# Series thermal resistance of GaN on SiC with a nucleation layer

For steady one-dimensional heat flow through a stack of constant cross-section $A$, the resistance from the heated face to the coolant is

$$R=\frac{1}{A}\left[\sum_i \frac{t_i}{k_i}+\sum_j r_j+\frac1h\right].$$

Here $t_i$ and $k_i$ are the thickness and thermal conductivity of layer $i$, $r_j$ is the areal resistance of interface $j$, and $h$ is the heat transfer coefficient at the cooled face. At a given power $P$, each term in the bracket causes a temperature drop equal to $P/A$ times that term. This page solves the smallest stack that contains all three kinds of term and then compares it with the general formula.

## Conventions and premises

The coordinate $x$ runs from the heated face towards the coolant. The heat flux $q$ is positive in that direction. The "junction" is the top face of the GaN film, and $T_c$ is the coolant temperature. The premises are:

- The power $P$ enters uniformly at the top face, so $q=P/A$ there.
- The side walls are insulated, and no heat is generated below the top face.
- The temperatures are steady and depend on $x$ alone.
- Each $k_i$, $r_j$ and $h$ is a constant, independent of temperature.

An areal resistance $z$ is a temperature drop divided by a flux. Its unit is m² K/W, and here mm² K/W is convenient. Dividing $z$ by $A$ gives a resistance in K/W.

## The smallest stack

An interface between two solids needs two layers. The smallest stack with a layer, an internal interface and a cooled face is therefore:

1. a GaN film, $z_1=t_f/k_f$;
2. a nucleation layer, treated as an interface of zero thickness, $z_2=r_n$;
3. a SiC substrate, $z_3=t_s/k_s$;
4. the cooled back face, $z_4=1/h$.

Four face temperatures are unknown:

- $T_1$ at the top of the GaN;
- $T_2$ on the GaN side of the nucleation layer;
- $T_3$ on its SiC side;
- $T_4$ at the back of the SiC.

**Why four temperatures suffice.** Inside a layer without heat sources, energy conservation gives

$$\frac{d}{dx}\left(k\frac{dT}{dx}\right)=0 .$$

With constant $k$ the profile is a straight line. The flux through the GaN is then $q=k_f(T_1-T_2)/t_f=(T_1-T_2)/z_1$, and the same step gives $(T_3-T_4)/z_3$ for the SiC. The interface and the cooled face obey their definitions, $q=(T_2-T_3)/r_n$ and $q=h(T_4-T_c)$. The four-temperature network thus follows from the heat equation without a discretisation error.

## Solution in closed form

Write $\theta_i=T_i-T_c$. Energy balance at the four faces reads

$$
\begin{aligned}
\frac{\theta_1-\theta_2}{z_1}&=q,\\
\frac{\theta_2-\theta_1}{z_1}+\frac{\theta_2-\theta_3}{z_2}&=0,\\
\frac{\theta_3-\theta_2}{z_2}+\frac{\theta_3-\theta_4}{z_3}&=0,\\
\frac{\theta_4-\theta_3}{z_3}+\frac{\theta_4}{z_4}&=0.
\end{aligned}
$$

Add the first two equations, then the first three, then all four. The terms for the faces in between cancel, which leaves

$$\theta_1-\theta_2=qz_1,\quad \theta_2-\theta_3=qz_2,\quad \theta_3-\theta_4=qz_3,\quad \theta_4=qz_4 .$$

These are the individual temperature drops. Their sum is

$$\theta_1=qZ,\qquad Z=z_1+z_2+z_3+z_4 .$$

Since $q=P/A$, the junction-to-coolant resistance is

$$R=\frac{T_1-T_c}{P}=\frac{Z}{A}=\frac1A\left[\frac{t_f}{k_f}+r_n+\frac{t_s}{k_s}+\frac1h\right].$$

### The same result as a matrix

The balances have the form $G\theta=qe_1$, where $e_1=(1,0,0,0)^T$ and

$$
G=\begin{pmatrix}
\frac1{z_1}&-\frac1{z_1}&0&0\\
-\frac1{z_1}&\frac1{z_1}+\frac1{z_2}&-\frac1{z_2}&0\\
0&-\frac1{z_2}&\frac1{z_2}+\frac1{z_3}&-\frac1{z_3}\\
0&0&-\frac1{z_3}&\frac1{z_3}+\frac1{z_4}
\end{pmatrix}.
$$

Let $S_i=z_i+\dots+z_4$ be the areal resistance from face $i$ to the coolant. If the flux $q$ is injected at face $j$ instead of face 1, no heat flows above $j$, and the flux $q$ flows through every element below it. Hence $\theta_i=qS_{\max(i,j)}$, and

$$
G^{-1}=\begin{pmatrix}
S_1&S_2&S_3&S_4\\
S_2&S_2&S_3&S_4\\
S_3&S_3&S_3&S_4\\
S_4&S_4&S_4&S_4
\end{pmatrix}.
$$

The upper left entry is $S_1=Z$, so $R=(G^{-1})_{11}/A$. Multiplied by $q$, the other entries of the first column give the temperature rises of the other three faces above the coolant.

## Numbers for the model stack

The GaN film is 2 µm thick and the SiC substrate 100 µm. The area is 4 mm², the power 8 W and the coolant temperature 280 K. These are the given conditions.

For the film we use the lattice thermal conductivity of wurtzite GaN, 210 W/(m K) at 300 K (compiled value, Toher 2017). The model takes this bulk value as the whole conductivity of the film along $x$. Three further parameters are assumed:

- substrate conductivity $k_s$ = 400 W/(m K);
- nucleation-layer resistance $r_n$ = 0.05 mm² K/W;
- heat transfer coefficient $h$ = 0.1 W/(mm² K).

The results below therefore belong to this model stack. The flux is 2 W/mm².

| Element | Term | $z$ (mm² K/W) | Drop (K) | Share of $Z$ (%) |
|---|---|---:|---:|---:|
| GaN film | $t_f/k_f$ | 0.00952 | 0.0190 | 0.0924 |
| Nucleation layer | $r_n$ | 0.0500 | 0.100 | 0.485 |
| SiC substrate | $t_s/k_s$ | 0.250 | 0.500 | 2.42 |
| Cooled face | $1/h$ | 10 | 20 | 97.0 |

The total resistance is $R$ = 2.577 K/W. From top to bottom, the face temperatures are 300.619 K, 300.600 K, 300.500 K and 300.000 K. Both faces of the GaN film lie within 1 K of the temperature at which its conductivity is listed.

Two comparisons follow from the table:

- The nucleation layer has a larger resistance than the GaN film. It causes the same drop as a GaN layer of thickness $k_fr_n$ = 10.5 µm.
- The cooled face has a larger resistance than the three other elements together. In this model, more than half of the junction's temperature rise therefore occurs between the back face and the coolant.

## Comparison with the general statement

Take $N$ layers, $N-1$ internal interfaces and one cooled face. This makes $M=2N$ elements in series. Number their areal resistances $z_1,\dots,z_M$ from the junction to the coolant, and set $T_{M+1}=T_c$.

In the steady state, no heat is stored, generated or lost through the sides. The same flux $P/A$ therefore crosses every element, and

$$T_m-T_{m+1}=\frac PA z_m .$$

Summing over $m$ removes all intermediate temperatures:

$$T_1-T_c=\frac PA\sum_{m=1}^{M}z_m .$$

Division by $P$ gives the formula at the top of the page. With $N=2$ there are four elements, and the sum becomes the $Z$ found above. The small stack thus agrees with the general statement term by term.

Two consequences are useful when you set up another stack:

- **A perfect interface has $r_j=0$.** Its two faces have the same temperature. In the matrix form, merge them into one node, since the entry $1/r_j$ does not exist. The sum needs no change.
- **A nucleation layer of finite thickness fits the same formula.** If it has thickness $t_n$, conductivity $k_n$ and boundary resistances $r'$ and $r''$, the three drops add up to that of a single element with $r_n=r'+t_n/k_n+r''$.

## What is held fixed?

The statement that each drop is proportional to its own term holds at fixed flux. Suppose that $r_n$ is doubled.

**At fixed power**, the drop across the nucleation layer doubles. The other three drops stay the same, and the junction warms by $qr_n$ = 0.100 K.

**At fixed junction and coolant temperatures**, the flux itself changes. With $\Theta=T_1-T_c$, the drop across the nucleation layer is

$$\Delta T_n=\Theta\,\frac{r_n}{Z},\qquad
\frac{\partial \Delta T_n}{\partial r_n}=\Theta\,\frac{Z-r_n}{Z^2},$$

because $Z$ contains $r_n$. Doubling $r_n$ multiplies the drop by $2Z/(Z+r_n)$ = 1.990, which is less than 2. The power has to fall from 8 W to $PZ/(Z+r_n)$ = 7.961 W.

The plot below shows the drop across the nucleation layer against $r_n$, once at the fixed power of 8 W and once at the model stack's fixed $\Theta$ = 20.6 K, with the other three terms unchanged. The two curves nearly coincide while $r_n$ is small compared with the rest of $Z$. For larger $r_n$, the drop at fixed power keeps rising in a straight line, while the drop at fixed temperatures bends over and stays below $\Theta$.

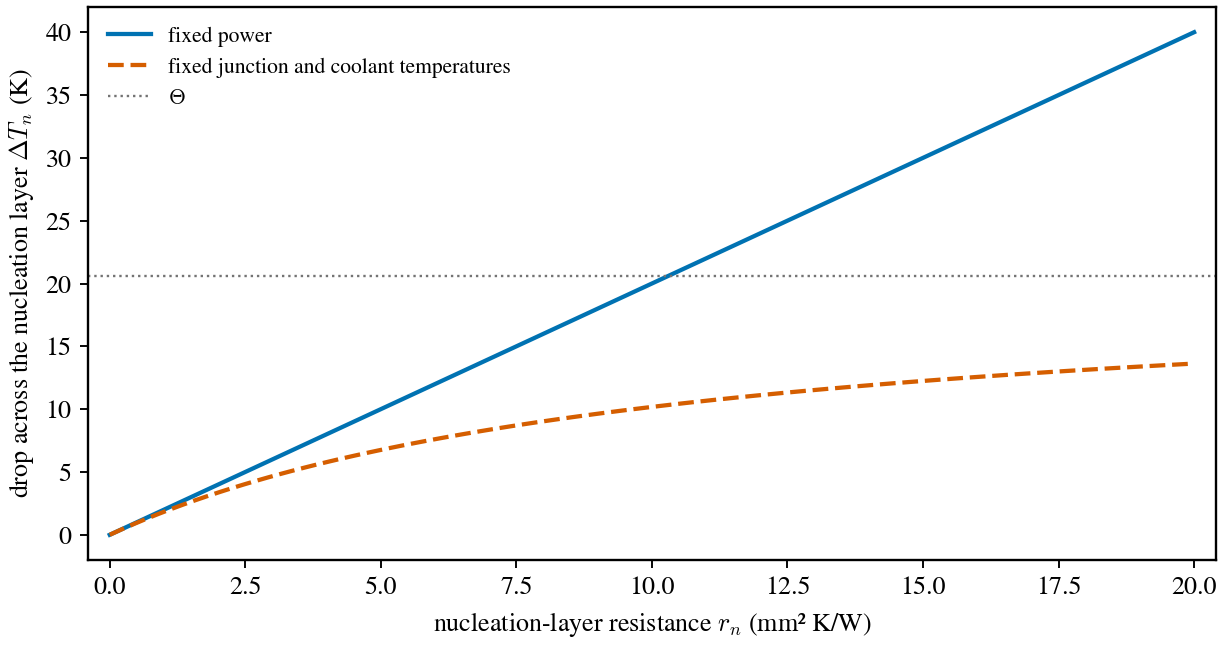

## Where does the heat enter?

The full term $t_f/k_f$ requires that all heat enters at the top face. Now let the same power be generated uniformly throughout the GaN film, with an insulated top face. At depth $x$ the flux is $qx/t_f$, so the drop across the film is

$$\int_0^{t_f}\frac{q}{k_f}\frac{x}{t_f}\,dx=\frac{q\,t_f}{2k_f}.$$

Below the film the flux is again $q$, and the remaining terms are unchanged. The resistance from the top face to the coolant becomes

$$R_{\text{vol}}=\frac1A\left[\frac{t_f}{2k_f}+r_n+\frac{t_s}{k_s}+\frac1h\right].$$

For the model stack, this lowers the top-face temperature by 0.00952 K.

## Exercise

The nucleation layer is replaced by a perfect interface. How much thicker may the SiC substrate become if $R$ is to stay the same?

**Solution.** The added substrate term must equal the removed interface term, $\Delta t_s/k_s=r_n$. Hence $\Delta t_s=k_sr_n$ = 20 µm, and the new substrate thickness is 120 µm. The common factor $1/A$ and the common term $1/h$ cancel when the two resistances are equated, and $R$ does not depend on the power.